QUESTION

One-bit pixels: why is there a best exposure, and how does it scale?

I add up M = 4096 one-bit readings from a silicon photon-counting sensor: a block of 8 by 8 pixels over 64 frames. A bit is 1 if the pixel collected at least one photoelectron, and 0 otherwise. With a mean of H photoelectrons per bit, I find that the sum has a mean-to-standard-deviation ratio of √(M(e^H − 1)). That grows without limit as I add light, yet my estimate of H gets worse in strong light. Which exposure is best, how good is the estimate there, and what changes when H or M becomes small or large?

ANSWER

Your ratio describes the sum of the bits, whereas you want the exposure. Referred to exposure, the signal-to-noise ratio is

S = H √(M/(e^H − 1)).

It peaks at H₀ = 1.594 electrons per bit, with S₀ = 0.805 √M. For your block S₀ = 51.5. The derivation and the limits follow.

1. Premises and dimensional analysis

All M bits see the same photon flux φ (photons per area and time), on the same pixel area A, for the same frame time τ. Each photon independently yields one collected electron with probability η. Photon arrivals are Poissonian, the bits are independent, and there are no dark electrons and no misread bits.

Of the inputs, φ, A and τ carry dimensions, built from length and time. Their one independent dimensionless product is φAτ. The numbers η and M complete the list, so S can depend on φAτ, η and M. Random selection of Poisson events with probability η gives Poisson events again, with the mean multiplied by η. Hence φAτ and η enter through one number,

H = ηφAτ,

and S = S(H, M). Doubling the flux, the area, the time or (where η ≤ 1/2) the efficiency has the same effect.

2. From bits to exposure

A bit is 0 with probability q = e^(−H). The number Z of zeros is binomial, with mean Mq and variance Mq(1 − q). For Z ≥ 1 the exposure estimate is

Ĥ = −ln(Z/M).

Write Z = Mq(1 + δ). Then

Ĥ − H = −ln(1 + δ) = −δ + δ²/2 − δ³/3 + …

⟨δ²⟩ = (1 − q)/(Mq) = (e^H − 1)/M ≡ σ².

To leading order in 1/M at fixed H, σ is the standard deviation of Ĥ, and S = H/σ is the formula above.

The link to your ratio is a factor:

S = √(M(e^H − 1)) × H/(e^H − 1).

The last factor is the logarithmic slope d ln⟨K⟩/d ln H of the mean number of ones, ⟨K⟩ = M(1 − e^(−H)). In strong light the sum becomes steady because it stops responding to light.

3. The peak

The logarithmic slope of S is

d ln S/d ln H = 1 − (1/2) H/(1 − e^(−H)).

The function H/(1 − e^(−H)) rises steadily, because its derivative has the sign of 1 − e^(−H) − He^(−H), the probability of two or more electrons. The slope therefore falls from 1/2 at H → 0 towards −∞ and crosses zero once, at

H₀ = 2(1 − e^(−H₀)), H₀ > 0.

In terms of the principal Lambert function, H₀ = 2 + W(−2e^(−2)). Substituting e^(−H₀) = 1 − H₀/2 gives e^(H₀) − 1 = H₀/(2 − H₀), and so

S₀ = √(M H₀(2 − H₀)).

At this order H₀ does not depend on M. The fraction of ones at the peak is H₀/2 = 0.797.

Differentiating the slope once more with respect to ln H, and using the peak condition, gives −(H₀ − 1). Near the peak,

S ≈ S₀ [1 − (1/2)(H₀ − 1) ln²(H/H₀)].

The first-order change vanishes. At 1.2 times the best exposure this expression predicts a loss of 0.987 %, and the full formula gives 1.06 %.

4. Weak and strong light at fixed M

Weak light, H ≪ 1. Expand e^H − 1 = H(1 + H/2 + H²/6 + …) and take the inverse square root:

S = √(MH) (1 − H/4 + H²/96 + …).

The leading term is the shot-noise result for MH counted electrons. The correction −H/4 comes from bits that received two electrons and report one.

Strong light, e^(−H) ≪ 1. Take e^H out of the root:

S = √M H e^(−H/2) (1 + e^(−H)/2 + …).

The information now sits in the few remaining zeros, whose mean number Me^(−H) falls exponentially. This form also needs enough zeros, a condition made precise in section 6.

The plot below shows S against H for your M = 4096 bits, together with the leading weak-light and strong-light forms. The full formula follows the first at low exposure and the second at high exposure. Around its peak at H₀ it runs between them, below the shot-noise result and above the strong-light form.

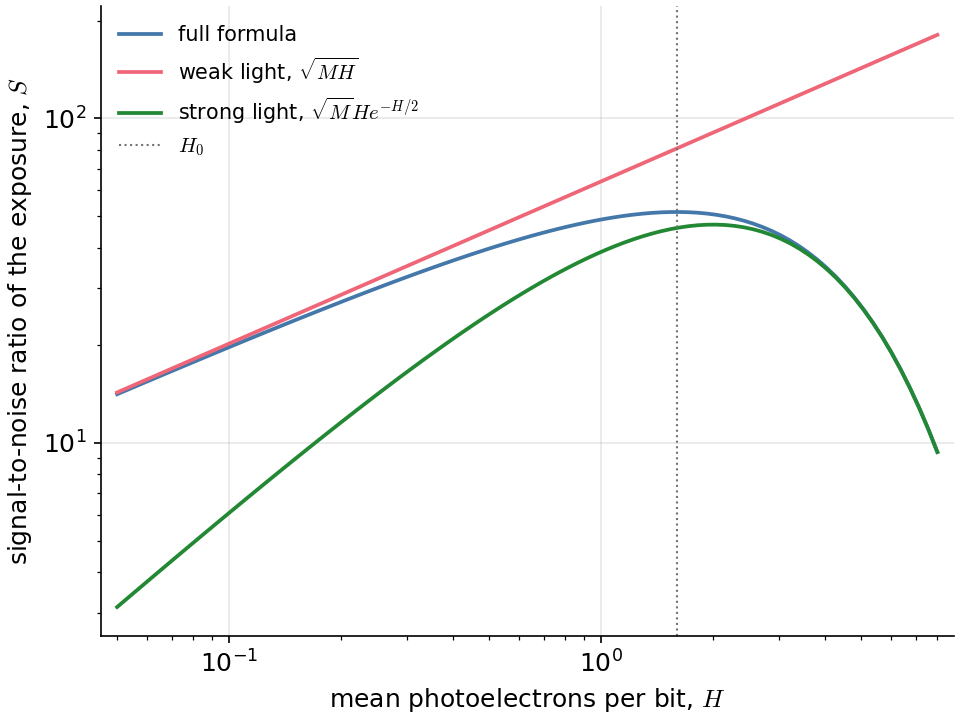

5. Where weak light turns into strong light

The two leading forms never intersect. The square of the strong-light form divided by that of the weak-light form is He^(−H), whose maximum is 1/e at H = 1. A crossover needs another definition, and three are useful.

(a) Peaks of the limiting forms. The weak-light form with its first correction, √H (1 − H/4), peaks at H = 4/3. The leading strong-light form, H e^(−H/2), peaks at H = 2. The true H₀ lies between them.

(b) Equal variances. Split the variance as

σ² = H/M + (e^H − 1 − H)/M.

The first part is what a perfect electron counter would have, and the second is the price of one-bit reading. They are equal when e^H − 1 = 2H, at H = 1.26. This is below H₀: at the peak, the one-bit price already exceeds the shot noise.

(c) Half of the peak S². S falls to S₀/√2 at H = 0.398 on the weak side and at H = 3.84 on the strong side. The exposure can be a factor 4.01 too low, but only a factor 2.41 too high, for the same loss.

6. Few and many bits

Fixed H, large M. The leading law is S ∝ √M. For its correction, use the binomial moments

⟨δ³⟩ = σ⁴ − σ²/M, ⟨δ⁴⟩ = 3σ⁴ + O(1/M³).

The series in section 2 then gives

bias of Ĥ = σ²/2 = (e^H − 1)/(2M),

variance of Ĥ = σ² (1 + 3σ²/2 + 1/M),

each with its first correction or leading term. The excluded case Z = 0 has probability (1 − e^(−H))^M, which is exponentially small in M at fixed H and adds nothing to these powers. With the actual standard deviation in the denominator,

S = H √(M/(e^H − 1)) [1 − (3e^H − 1)/(4M) + …].

The bracket penalises strong light, so it moves the peak. Balancing its slope against the curvature from section 3 shifts the best exposure by

ΔH₀ = −3H₀² / [2M(2 − H₀)(H₀ − 1)].

A direct binomial sum for M = 400 and H = 1 checks the corrections. It gives a bias of 0.00216, against 0.00215 from the formula, and a relative excess variance of 0.00906, against 0.00894.

Small M, or very strong light. The expansion parameter is σ, and it reaches 1 at

H = ln(1 + M).

There the mean number of zeros is M/(M + 1), and the probability that every bit is 1 is (1 + 1/M)^(−M), which tends to 1/e for large M. This is the saturation crossover, and it moves up only logarithmically with M. Applied to the peak itself, the condition σ < 1 reads

M > H₀/(2 − H₀) = 3.92.

With fewer bits than this, the peak formula lies outside its own expansion.

Very weak light. Setting S = 1 in the leading formula gives MH² = e^H − 1, hence

H = 1/M + 1/(2M²) + …

At H = 1/M the probability that all bits are 0 is 1/e. The lower crossover thus moves as 1/M.

Fixed total light. Now hold N = MH, the mean total number of electrons, and spread it over more bits. With x = N/M,

S² = N x/(e^x − 1).

Since (e^x − 1)/x = ∫₀¹ e^(xt) dt increases with x, S increases with M. There is no best M. The limits are

M ≫ N: S = √N (1 − N/(4M) + …)

M ≪ N: S = (N/√M) e^(−N/(2M)) (1 + e^(−N/M)/2 + …)

The second holds while σ ≪ 1, which requires N/M to stay well below ln(1 + M). By definition (b), the crossover is at M = N/1.26. So H₀ answers the question "how much light for given bits?". For given light, more bits are better under the stated premises.

7. Numbers for your block, M = 4096

Best exposure: H₀ = 1.594 electrons per bit
Peak ratio: S₀ = 51.5, or 34.2 dB as 20 log₁₀ S
Standard deviation of Ĥ at the peak: 0.0309
Bias of Ĥ at the peak: 4.79 × 10⁻⁴
Mean number of zeros at the peak: 832
Finite-M reduction of S₀: 0.0840 %
Finite-M shift of H₀: −0.00386
Lower crossover, S = 1: H = 2.44 × 10⁻⁴
Saturation crossover, σ = 1: H = 8.32
Ratio of these two exposures: 3.41 × 10⁴, or 90.6 dB

At the peak the block collects N = 6530 electrons on average. A perfect counter would reach √N = 80.8 with them. Spreading the same electrons over four times as many bits gives S = 72.9. Keeping H₀ per bit instead, and so using four times the light, gives S = 103.

To turn H₀ into a flux, take a model pixel with assumed values: efficiency η = 0.8, square pixel of side 1000 nm, frame time 0.001 s. The best flux is then

φ₀ = H₀/(ηAτ) = 1.99 × 10¹¹ photons/(cm² s).

If the scene is brighter than this, shorten τ in inverse proportion to φ. That keeps H at H₀, and S₀ stays the same because H and M are unchanged.